THE SUGIURA EXCHANGE INTEGRAL AND THE WANG FUNCTION OF H₂

Statement and conventions

Atomic units are used: lengths are in bohr and energies in hartree. Two nuclei lie a distance R > 0 apart, and r_a and r_b are the distances of an electron from them. Each nucleus carries a normalised 1s Slater orbital with the same exponent ζ > 0:

a = (ζ³/π)^(1/2) exp(−ζr_a),   b = (ζ³/π)^(1/2) exp(−ζr_b).

In a two-electron integral the pair to the left of the bar belongs to electron 1 and the pair to the right to electron 2. The exchange integral is

K = (ab|ab) = ∬ a(1)b(1) (1/r₁₂) a(2)b(2) dτ₁ dτ₂,

the Coulomb interaction of the overlap density ab with a copy of itself. With p = ζR it is given by Sugiura's formula,

K = (ζ/5){exp(−2p)(25/8 − 23p/4 − 3p² − p³/3) + 6L/p},   (1)

L = S²(γ + ln p) − 2SS′ Ei(−2p) + S′² Ei(−4p),   (2)

S = exp(−p)(1 + p + p²/3),   S′ = exp(p)(1 − p + p²/3).   (3)

Here γ = 0.57722 is Euler's constant. S′ is S with p replaced by −p; the prime does not denote a derivative. The symbol ∫[c,d] means an integral from c to d, and the exponential integral is

Ei(−y) = −∫[y,∞] exp(−t) dt/t,   y > 0,

so that Ei(−y) is negative. P_l is the Legendre polynomial of degree l, with P₂(x) = (3x² − 1)/2.

Problems 1 to 7 prove the formula and find its limits. Problems 8 and 9 apply it to H₂.

Problem 1. The overlap charge inside a spheroid

Use the prolate spheroidal coordinates ξ = (r_a + r_b)/R and η = (r_a − r_b)/R, with the azimuth φ about the axis. Show that the integral of ab over the interior of the spheroid ξ = constant is

U(ξ) = S − exp(−pξ) g(ξ),   g(ξ) = 1 + pξ + p²P₂(ξ)/3,   (4)

and that S is the overlap integral of a and b.

Solution. The ranges are 1 ≤ ξ < ∞, −1 ≤ η ≤ 1 and 0 ≤ φ < 2π, and the volume element is dτ = (R/2)³(ξ² − η²) dξ dη dφ. Since ab = (ζ³/π) exp(−pξ),

ab dτ = [p³/(8π)] exp(−pξ)(ξ² − η²) dξ dη dφ.   (5)

Define the weights w_l(ξ) = ∫[−1,1] (ξ² − η²) P_l(η) dη. Because ξ² − η² = (2/3)[P₂(ξ) − P₂(η)], the orthogonality of the Legendre polynomials, whose squares integrate to 2/(2l + 1), gives

w₀ = (4/3)P₂(ξ),   w₂ = −4/15,   w_l = 0 for all other l.   (6)

Integration of (5) over φ and η therefore yields

dU/dξ = (p³/3) P₂(ξ) exp(−pξ).   (7)

The polynomial g obeys pg − dg/dξ = p³P₂/3, so the function (4) has this derivative. From P₂(±1) = 1 it follows that

exp(−p) g(1) = S,   exp(p) g(−1) = S′.   (8)

The first relation makes U(1) = 0, as required for a spheroid of zero volume, and this proves (4). As ξ → ∞ the spheroid fills all space and U → S. Hence S is the overlap integral.

Problem 2. Reduction to one variable

Show that

K = (2ζp²/5) ∫[1,∞] [4P₂(ξ)Q₀(ξ) − ξ] exp(−pξ) U(ξ) dξ,   (9)

where Q_l is the Legendre function of the second kind for arguments above 1, with

Q₀(ξ) = ½ ln[(ξ + 1)/(ξ − 1)],   Q₂(ξ) = P₂(ξ)Q₀(ξ) − 3ξ/2.

Solution. The density (5) does not depend on φ, so 1/r₁₂ may be replaced by its average over φ₁ − φ₂. For ξ₂ < ξ₁, Neumann's expansion gives this average as

(2/R) Σ (2l + 1) Q_l(ξ₁) P_l(ξ₂) P_l(η₁) P_l(η₂),

with the sum over l = 0, 1, 2, … . The region ξ₂ > ξ₁ contributes the same amount to K, since the two densities are identical. It is included by a factor 2.

Each azimuth contributes 2π, so the total prefactor is 2(p³/4)²(2/R) = ζp⁵/4. Each η integration produces a weight w_l. Writing ξ for ξ₁ and t for ξ₂,

K = (ζp⁵/4) Σ (2l + 1) ∫[1,∞] exp(−pξ) w_l(ξ) Q_l(ξ) F_l(ξ) dξ,

F_l(ξ) = ∫[1,ξ] exp(−pt) w_l(t) P_l(t) dt.

By (6) the series reduces to the two terms l = 0 and l = 2. In both, the product w_l P_l is a multiple of P₂, so (7) gives F₀ = 4U/p³ and F₂ = −4U/(5p³). Therefore

K = (ζp²/4) ∫[1,∞] [(16/3)P₂Q₀ + (16/15)Q₂] exp(−pξ) U dξ.

With the expression for Q₂ inserted, the bracket equals (8/5)(4P₂Q₀ − ξ), which proves (9).

Problem 3. Removal of the logarithm

Show that

K = (ζ/5)[(12/p)A − 2p²B],   (10)

A = ∫[1,∞] U² dξ/(ξ² − 1),   B = ∫[1,∞] ξ exp(−pξ) U dξ.

Solution. The term −ξ in (9) gives −(2ζp²/5)B directly. In the other term, (7) allows the replacement

P₂ exp(−pξ) U = [3/(2p³)] d(U²)/dξ,

so that this term equals [12ζ/(5p)] ∫[1,∞] Q₀ [d(U²)/dξ] dξ.

Integrate by parts, using dQ₀/dξ = −1/(ξ² − 1). The boundary term Q₀U² vanishes at ξ = 1, where U² goes to zero as (ξ − 1)² while Q₀ diverges logarithmically. It also vanishes at infinity, where U → S and Q₀ → 0. The remaining integral is A, and (10) follows.

Problem 4. The integral B

Show that

2p²B = exp(−2p)(5/8 + 5p/4 + p² + p³/3).   (11)

Solution. Put u = p(ξ − 1) and s = 1 + p + p²/3. Then S = s exp(−p) and g = s + (1 + p)u + u²/2, so that

p²B = exp(−2p) ∫[0,∞] (p + u) f(u) du,

f(u) = s exp(−u) − [s + (1 + p)u + u²/2] exp(−2u).

For m > 0 and n = 0, 1, 2, …, the integral of uⁿ exp(−mu) from 0 to ∞ is n!/mⁿ⁺¹. The two moments needed are thus

∫[0,∞] f du = s/2 − (1 + p)/4 − 1/8 = 1/8 + p/4 + p²/6,

∫[0,∞] u f du = 3s/4 − (1 + p)/4 − 3/16 = 5/16 + p/2 + p²/4.

Adding p times the first to the second gives 5/16 + 5p/8 + p²/2 + p³/6. Multiplication by 2 exp(−2p) gives (11).

Problem 5. The part of A without poles

Show that the integrand of A splits as

U²/(ξ² − 1) = M(ξ) + ½[N₊(ξ)/(ξ − 1) − N₋(ξ)/(ξ + 1)],   (12)

where N₊ = [S − g(1) exp(−pξ)]², N₋ = [S − g(−1) exp(−pξ)]², and M is free of poles and has the integral

∫[1,∞] M dξ = p exp(−2p)(5/16 − 3p/8 − p²/6).   (13)

Solution. Expand U² = S² − 2Sg exp(−pξ) + g² exp(−2pξ). For a polynomial G(ξ), division with remainder followed by partial fractions gives

G(ξ)/(ξ² − 1) = quotient + ½[G(1)/(ξ − 1) − G(−1)/(ξ + 1)].

Apply this to G = 1, g and g². The three contributions to each pole recombine into the squares N₊ and N₋. Since

g = (p²/2)(ξ² − 1) + 1 + p²/3 + pξ,

the quotients are 0, p²/2 and

q = p²[2 + p²/3 + pξ + p²(ξ² − 1)/4].

This establishes (12) with M = q exp(−2pξ) − p²S exp(−pξ).

In the variable u of Problem 4, q = p²[1 + s + (1 + p/2)u + u²/4] and dξ = du/p. The first term of M integrates to p exp(−2p)(s/2 + 13/16 + p/8), and the second to −ps exp(−2p). Their sum, with s written out, is (13).

Problem 6. The pole part of A

Show that the pole terms of (12) integrate to L/2, so that

A = L/2 + p exp(−2p)(5/16 − 3p/8 − p²/6).   (14)

Solution. Taken separately, the two terms diverge logarithmically at infinity. Cut both off at ξ = 1 + Y and let Y → ∞ after subtracting.

In the first term put x = ξ − 1. By (8), N₊ = S²[1 − exp(−px)]², and

[1 − exp(−px)]² = 2[1 − exp(−px)] − [1 − exp(−2px)].

The exponential integral satisfies the standard identity

∫[0,y] [1 − exp(−t)] dt/t = γ + ln y − Ei(−y),   y > 0.   (15)

Use it with y = pY and y = 2pY. Apart from terms that vanish as Y → ∞, the integral of N₊/(ξ − 1) is

S²[2γ + 2 ln(pY) − γ − ln(2pY)] = S²[γ + ln p + ln(Y/2)].

In the second term put x = ξ + 1, which runs from 2 to Y + 2. By (8), N₋ = [S − S′ exp(−px)]². Thus S′ enters through the value of g at the pole ξ = −1. For m > 0 the integral of exp(−mpx)/x from 2 to ∞ is −Ei(−2mp). Again apart from terms that vanish as Y → ∞, the integral of N₋/(ξ + 1) is

S² ln(Y/2) + 2SS′ Ei(−2p) − S′² Ei(−4p).

In the difference the terms S² ln(Y/2) cancel, and what remains is L as defined in (2). The factor ½ in (12), together with (13), gives (14).

Problem 7. The formula and its limits

Prove (1), and show that

K = ζ[5/8 − p²/4 + O(p³)]   for p → 0,   (16)

K = [6S²/(5R)][ln p + γ − 1/2 + O(1/p)]   for p → ∞.   (17)

Solution. From (14),

(12/p)A = 6L/p + exp(−2p)(15/4 − 9p/2 − 2p²).

Subtracting (11) leaves 25/8 − 23p/4 − 3p² − p³/3 as the coefficient of exp(−2p). By (10) this proves (1) for two 1s orbitals of equal exponent and every p > 0.

For small p, S = 1 − p²/6 + p⁴/24 + O(p⁵), so that S′ − S = O(p⁵). Up to terms of order p⁵ ln p, therefore,

L = S²[γ + ln p − 2Ei(−2p) + Ei(−4p)].

Expansion of the integrand of (15) gives Ei(−y) = γ + ln y − y + y²/4 − y³/18 + O(y⁴). The constants, the logarithms and the linear terms in the bracket cancel, leaving L = 2p² − 8p³/3 + O(p⁴). Through order p², the two terms in the braces of (1) are 25/8 − 12p + 59p²/4 and 12p − 16p². Their sum is 25/8 − 5p²/4, which gives (16). At R = 0 the orbitals coincide, so the limit is the one-centre repulsion integral (aa|aa) = 5ζ/8.

For large p, S′/S = exp(2p)[1 + O(1/p)], and the definition of Ei gives |Ei(−y)| < exp(−y)/y. The two Ei terms in L/S² are consequently O(1/p). The first term in the braces of (1), divided by S², is −3/p + O(1/p²). With ζ/p = 1/R these results give (17). The ratio of K to S²/R, the repulsion of two point charges S at distance R, thus grows logarithmically with p.

The ratio K/(S²/R), which depends on p alone, is plotted from (1) against a logarithmic p axis, on which the limiting form (6/5)(ln p + γ − 1/2) from (17) is a straight line. The exchange integral is smaller than the point-charge repulsion at small p and overtakes it just below p = 2. From about p = 3 onwards the exact curve stays close to the line.

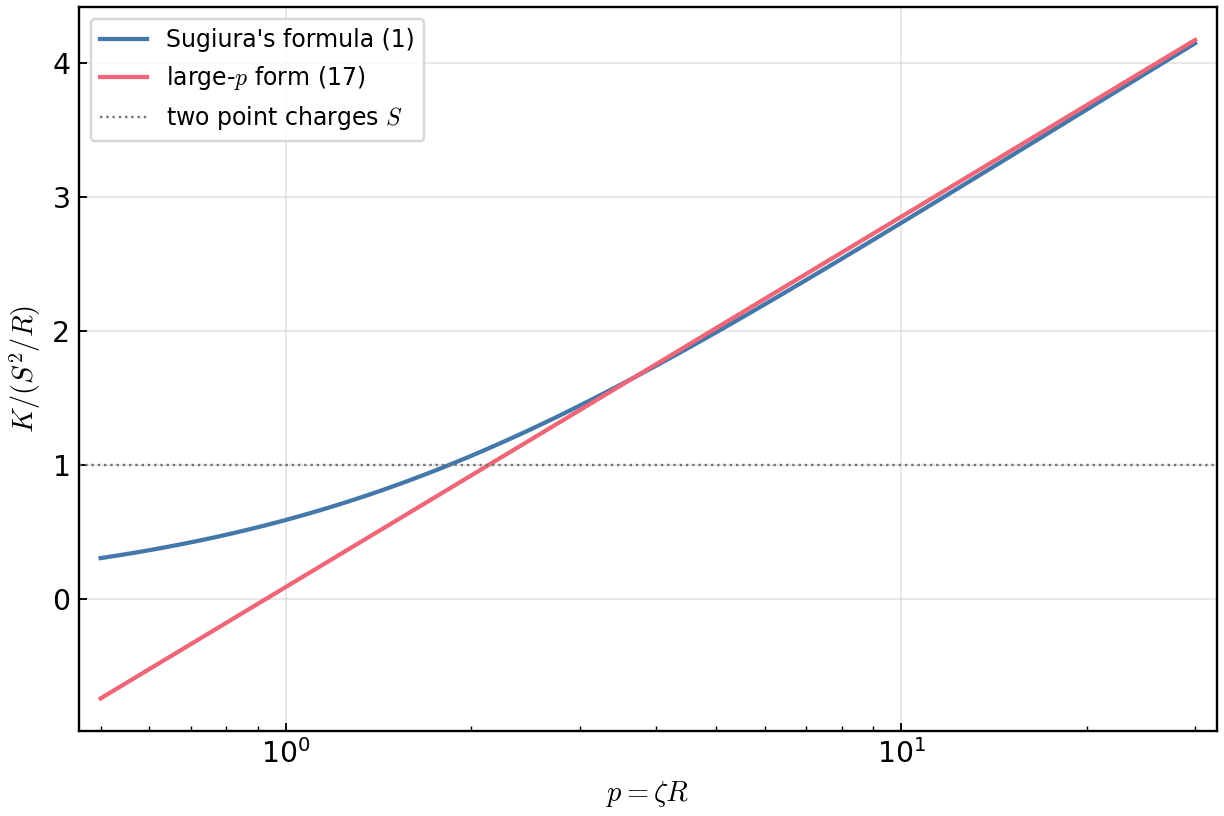

Problem 8. The energy of the Wang function

Take two fixed protons and the nonrelativistic Hamiltonian

H = h(1) + h(2) + 1/r₁₂ + 1/R,   h = −½∇² − 1/r_a − 1/r_b.

The Wang function is the product of the singlet spin function and

Ψ = [a(1)b(2) + b(1)a(2)]/[2(1 + S²)]^(1/2),

with ζ as a parameter. Show that its energy is

E = ζ²T(p) + ζV(p),   (18)

T = (1 − S² + 2Sk)/(1 + S²),

V = 1/p + (C + X − 2 − 2j − 4Sk)/(1 + S²),

where X = K/ζ is given by (1) and

j = 1/p − (1 + 1/p) exp(−2p),   k = (1 + p) exp(−p),

C = 1/p − exp(−2p)(1/p + 11/8 + 3p/4 + p²/6).

Solution. Write h_aa = ⟨a|h|a⟩, h_ab = ⟨a|h|b⟩ and J = (aa|bb). The orbitals are real and the two centres are equivalent. The diagonal matrix elements of H − 1/R between the two products in Ψ are then 2h_aa + J, and the off-diagonal ones are 2Sh_ab + K. Hence

E = 1/R + (2h_aa + 2Sh_ab + J + K)/(1 + S²).   (19)

By the shell theorem, the potential of the spherical density a² at distance r from its centre is

v(r) = (4ζ³/r) ∫[0,r] t² exp(−2ζt) dt + 4ζ³ ∫[r,∞] t exp(−2ζt) dt = 1/r − (ζ + 1/r) exp(−2ζr).

Its values for r → 0 and r = R are ⟨a|1/r_a|a⟩ = ζ and ⟨a|1/r_b|a⟩ = ζj. With r_a = R(ξ + η)/2, equation (5) gives

⟨a|1/r_a|b⟩ = ζp² ∫[1,∞] ξ exp(−pξ) dξ = ζk,

and by symmetry ⟨a|1/r_b|b⟩ has the same value. Differentiation gives −½∇²a = (ζ/r_a − ζ²/2)a, and likewise for b. Therefore

h_aa = ζ²/2 − ζ − ζj,   h_ab = ζ²(k − S/2) − 2ζk.

The Coulomb integral is J = ∫ b² v(r_a) dτ. The term 1/r_a of v contributes ζj. The other term contains b² exp(−2ζr_a) = (ζ³/π) exp(−2pξ), which is one eighth of the overlap density for the exponent 2ζ. Its integrals follow from those already found, with S and k evaluated at 2p:

J = ζ[j(p) − S(2p)/8 − k(2p)/4] = ζC.

Inserting these integrals in (19) and sorting by powers of ζ at fixed p gives (18). The term ζ²T is the kinetic energy and ζV is the potential energy.

Problem 9. H₂ with the Wang exponent

Take ζ = 1.166 bohr⁻¹. Find the distance of lowest energy, the exchange integral there, and the binding energy relative to two ground-state hydrogen atoms. Check the given exponent against the condition that E be stationary with respect to ζ.

Solution. Equations (1), (3) and (18), with R = p/ζ, give the following values.

p      R (bohr)     S          K (hartree)     E (hartree)
1      0.858        0.8584     0.5091          -0.9917
3/2    1.286        0.7252     0.3461          -1.1347
2      1.715        0.5865     0.2147          -1.1237
3      2.573        0.3485     0.0682          -1.0390

The energy at p = 3/2 lies below those at p = 1 and p = 2, so a minimum lies between these two. Numerical minimisation of (18) places it at p₀ = 1.649, that is, at

R₀ = 1.414 bohr = 0.748 Å.

At this point S = 0.6835 and S′ = 1.3387. The three terms of (2) are

S²(γ + ln p) = 0.50334,

−2SS′ Ei(−2p) = 0.01641,

S′² Ei(−4p) = -0.00033,

and their sum is L = 0.51941. In the braces of (1) the first term is -0.5917 and the second is 6L/p = 1.8901. Hence X = 0.2597 and

K = (ab|ab) = 0.3028 hartree = 8.24 eV.

The other integrals are j = 0.5471, k = 0.5093 and C = 0.4708. They give T = 0.8377, V = -1.9536 and

E₀ = -1.1391 hartree.

At fixed p, the energy (18) is a parabola in ζ with its minimum at ζ = −V/(2T). At p₀ this is 1.1661 bohr⁻¹, which agrees with the given exponent to better than one part in a thousand. The same condition can be written ζV = −2ζ²T, so the virial relation between potential and kinetic energy holds to that accuracy.

Two separated ground-state hydrogen atoms have the energy −1 hartree. The binding energy of the Wang function is therefore

D = −1 − E₀ = 0.1391 hartree = 3.78 eV.

By the variational theorem, E₀ is an upper bound on the lowest eigenvalue of H at R₀, so D is a lower bound on the well depth of this Hamiltonian.

According to (19), the exchange integral contributes the repulsive term K/(1 + S²) = 5.62 eV to E₀, which is larger than D itself. Since E is linear in K, a relative error ε in K changes the binding energy at R₀ by a fraction of magnitude 1.48 |ε|.